# The Dean–Kawasaki equation, read backwards for a Gaussian-core fluid

**At the Langevin equation.** Take $N$ identical overdamped particles in a three-dimensional periodic box, with mean density $\rho_0$, constant diffusion coefficient $D$ and mobility $\beta D$, where $\beta=1/k_BT$. The pair potential is $V(r)=\varepsilon e^{-r^2/\sigma^2}$ with $\varepsilon>0$, summed over periodic images. With $\rho(\mathbf r,t)=\sum_i\delta(\mathbf r-\mathbf r_i)$ and independent standard Wiener processes $\mathbf B_i$,

$$d\mathbf r_i=-\beta D\,\nabla\Phi(\mathbf r_i)\,dt+\sqrt{2D}\,d\mathbf B_i,\qquad \Phi=V*\rho+V_{\rm ext}.$$

The convolution $V*\rho$ includes the particle's own potential, which exerts no force because $\nabla V(0)=0$.

**Where the Laplacian comes from.** Apply Itô's lemma to $\sum_i f(\mathbf r_i)=\int f\rho\,d^3r$ for a smooth periodic $f$:

$$d\!\int\! f\rho\,d^3r=dt\!\int\!\rho\,\big(D\nabla^2f-\beta D\,\nabla f\cdot\nabla\Phi\big)\,d^3r+dM_f,$$

where $dM_f=\sqrt{2D}\sum_i\nabla f(\mathbf r_i)\cdot d\mathbf B_i$. The Laplacian is the second-order Taylor term: one half times the variance $2D\,dt$ of each coordinate.

**What the square root means.** Different particles have independent noises, so

$$dM_f\,dM_g=2D\,dt\int\rho\,\nabla f\cdot\nabla g\,d^3r .$$

Let $\langle\xi_a(\mathbf r,t)\xi_b(\mathbf r',t')\rangle=\delta_{ab}\delta(\mathbf r-\mathbf r')\delta(t-t')$. The field $\nabla\cdot(\sqrt{2D\rho}\,\boldsymbol\xi)$, integrated against $f$ and $g$, has this same covariance. Integrating the drift by parts gives the Dean–Kawasaki equation,

$$\partial_t\rho=D\nabla^2\rho+\beta D\,\nabla\cdot\big[\rho\,\nabla(V*\rho+V_{\rm ext})\big]+\nabla\cdot\big(\sqrt{2D\rho}\,\boldsymbol\xi\big).$$

Since $\rho$ is a sum of delta functions, the root is shorthand for the covariance above. No average has been taken, and $V$ is the bare potential.

**What linearising discards.** Set $V_{\rm ext}=0$ and $\rho=\rho_0+\delta\rho$. The premise from here on is that the quadratic drift $\beta D\,\nabla\cdot[\delta\rho\,\nabla V*\delta\rho]$ is dropped. For a nonzero wave vector of the box, the mode $\rho_{\mathbf k}=N^{-1/2}\sum_j e^{-i\mathbf k\cdot\mathbf r_j}$ then obeys

$$d\rho_{\mathbf k}=-\Gamma\rho_{\mathbf k}\,dt+dM_{\mathbf k},\qquad \Gamma=Dk^2\big[1+\beta\rho_0\hat V(k)\big],$$

$$\hat V(k)=\int V e^{-i\mathbf k\cdot\mathbf r}\,d^3r=\pi^{3/2}\varepsilon\sigma^3e^{-k^2\sigma^2/4}.$$

Choosing $f=N^{-1/2}e^{-i\mathbf k\cdot\mathbf r}$ and $g=f^*$ gives $|dM_{\mathbf k}|^2=2Dk^2dt$ for any configuration. By Itô's product rule, $S=\langle|\rho_{\mathbf k}|^2\rangle$ satisfies $\dot S=-2\Gamma S+2Dk^2$. Its stationary value is the random phase result,

$$S(k)=\frac{Dk^2}{\Gamma}=\frac1{1+\beta\rho_0\hat V(k)}.$$

Later noise is uncorrelated with $\rho_{\mathbf k}(0)$, so $\langle\rho_{\mathbf k}(t)\rho_{\mathbf k}^*(0)\rangle=Se^{-\Gamma t}$ for $t\ge0$.

**The data.** The following values are made for the exercise, at $\rho_0$ = 0.002 nm⁻³. All errors are independent, with relative standard deviations $u$ = 2 % for each $S$ and $v$ = 3 % for each $\Gamma$. The values of $k$ and $\rho_0$ are taken as error-free. The unknowns are $\sigma$, $\beta\varepsilon$ and $D$.

| $k$ (nm⁻¹) | $S$ | $\Gamma$ (s⁻¹) |
|---|---|---|
| 0.12 | 0.0468 | 6.07 × 10⁶ |
| 0.18 | 0.0835 | 7.86 × 10⁶ |
| 0.24 | 0.189 | 6.25 × 10⁶ |
| 0.30 | 0.421 | 4.15 × 10⁶ |

**Straightening the curve.** With $x=k^2$,

$$y=\ln(1/S-1)=\ln A-bx,\qquad b=\frac{\sigma^2}{4},\qquad A=\pi^{3/2}\beta\varepsilon\rho_0\sigma^3 .$$

Errors are carried to first order. Since $\delta y=-(\delta S/S)/(1-S)$, the inverse-variance weight of point $i$ is $w_i=(1-S_i)^2/u^2$, which vanishes as $S_i\to1$. Define $W=\sum w_i$, the weighted means $\bar x$ and $\bar y$, and $Q=\sum w_i(x_i-\bar x)^2$. Minimising $\chi^2=\sum w_i(y_i-\ln A+bx_i)^2$ gives

$$b=-\frac1Q\sum w_i(x_i-\bar x)\,y_i,\qquad \ln A=\bar y+b\bar x .$$

The data yield $b$ = 35.9 nm² and $A$ = 34.4, with $\chi^2$ = 1.4 for two degrees of freedom. Then $\sigma=2\sqrt b$ and $\beta\varepsilon=A/(\pi^{3/2}\rho_0\sigma^3)$.

**How the errors travel.** At fixed weights, $\bar y$ and $b$ are linear in the $y_i$. Their variances are $1/W$ and $1/Q$, and their covariance vanishes because $\sum w_i(x_i-\bar x)=0$. Differentiation gives

$$\delta\ln\sigma=\frac{\delta b}{2b},\qquad \delta\ln(\beta\varepsilon)=\delta\bar y+\Big(\bar x-\frac3{2b}\Big)\delta b,$$

and therefore

$$\operatorname{var}\ln\sigma=\frac1{4b^2Q},\qquad \operatorname{var}\ln(\beta\varepsilon)=\frac1W+\frac1Q\Big(\bar x-\frac3{2b}\Big)^2 .$$

The inferred parameters of the linearised model are $\sigma$ = (11.98 ± 0.08) nm and $\beta\varepsilon$ = 1.80 ± 0.02. The reduced density is $\rho_0\sigma^3$ = 3.44, so the range $\sigma$ exceeds the spacing $\rho_0^{-1/3}$.

**Why the errors of amplitude and range do not add.** The amplitude has $\operatorname{var}\ln A=1/W+\bar x^2/Q$. Treating $A$ and $\sigma$ as independent would assign $\beta\varepsilon$ an error of 3.1 %, more than twice the derived 1.2 %. Their logarithms have the positive covariance $\bar x/(2bQ)$, so the errors partly cancel in $A/\sigma^3$. The slope error drops out of $\beta\varepsilon$ when $\bar x=3/(2b)$, that is, $\bar x\sigma^2=6$. These data have $\bar x\sigma^2$ = 5.67.

**What the rates add.** The stationary $S$ does not contain $D$, while the potential cancels from $\Gamma S/k^2=D$. Each row thus estimates $\ln D$ with variance $u^2+v^2$. The geometric mean of the four independent estimates is $D$ = 2.00 × 10⁻¹¹ m²/s, with relative error $\tfrac12\sqrt{u^2+v^2}$ = 1.8 %.

As $k$ increases, the rate $\Gamma=Dk^2(1+Ae^{-bk^2})$, plotted for the inferred $\sigma$ = 11.98 nm, $\beta\varepsilon$ = 1.80 and $D$ at $\rho_0$ = 0.002 nm⁻³, passes through a maximum and a minimum before it joins the free-diffusion rate $Dk^2$. The repulsion speeds up relaxation by the factor $1/S$, which tends to one as $\hat V(k)$ dies away. The shape of the curve comes from the $S$ data alone, and the four measured rates fix only its overall scale $D$.

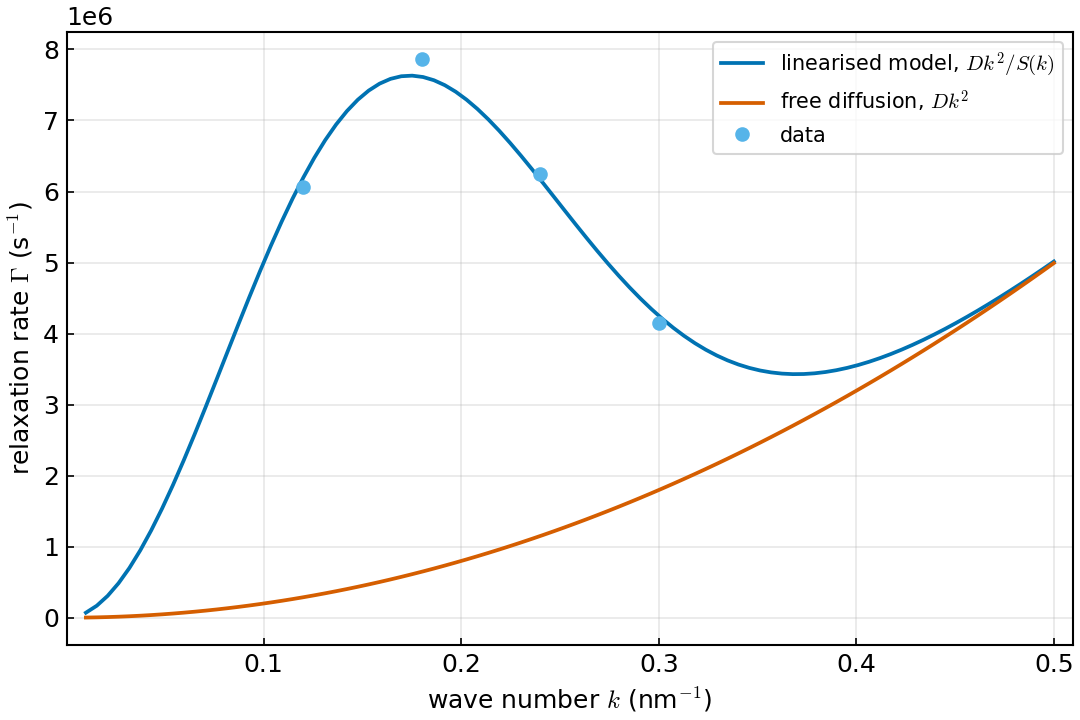

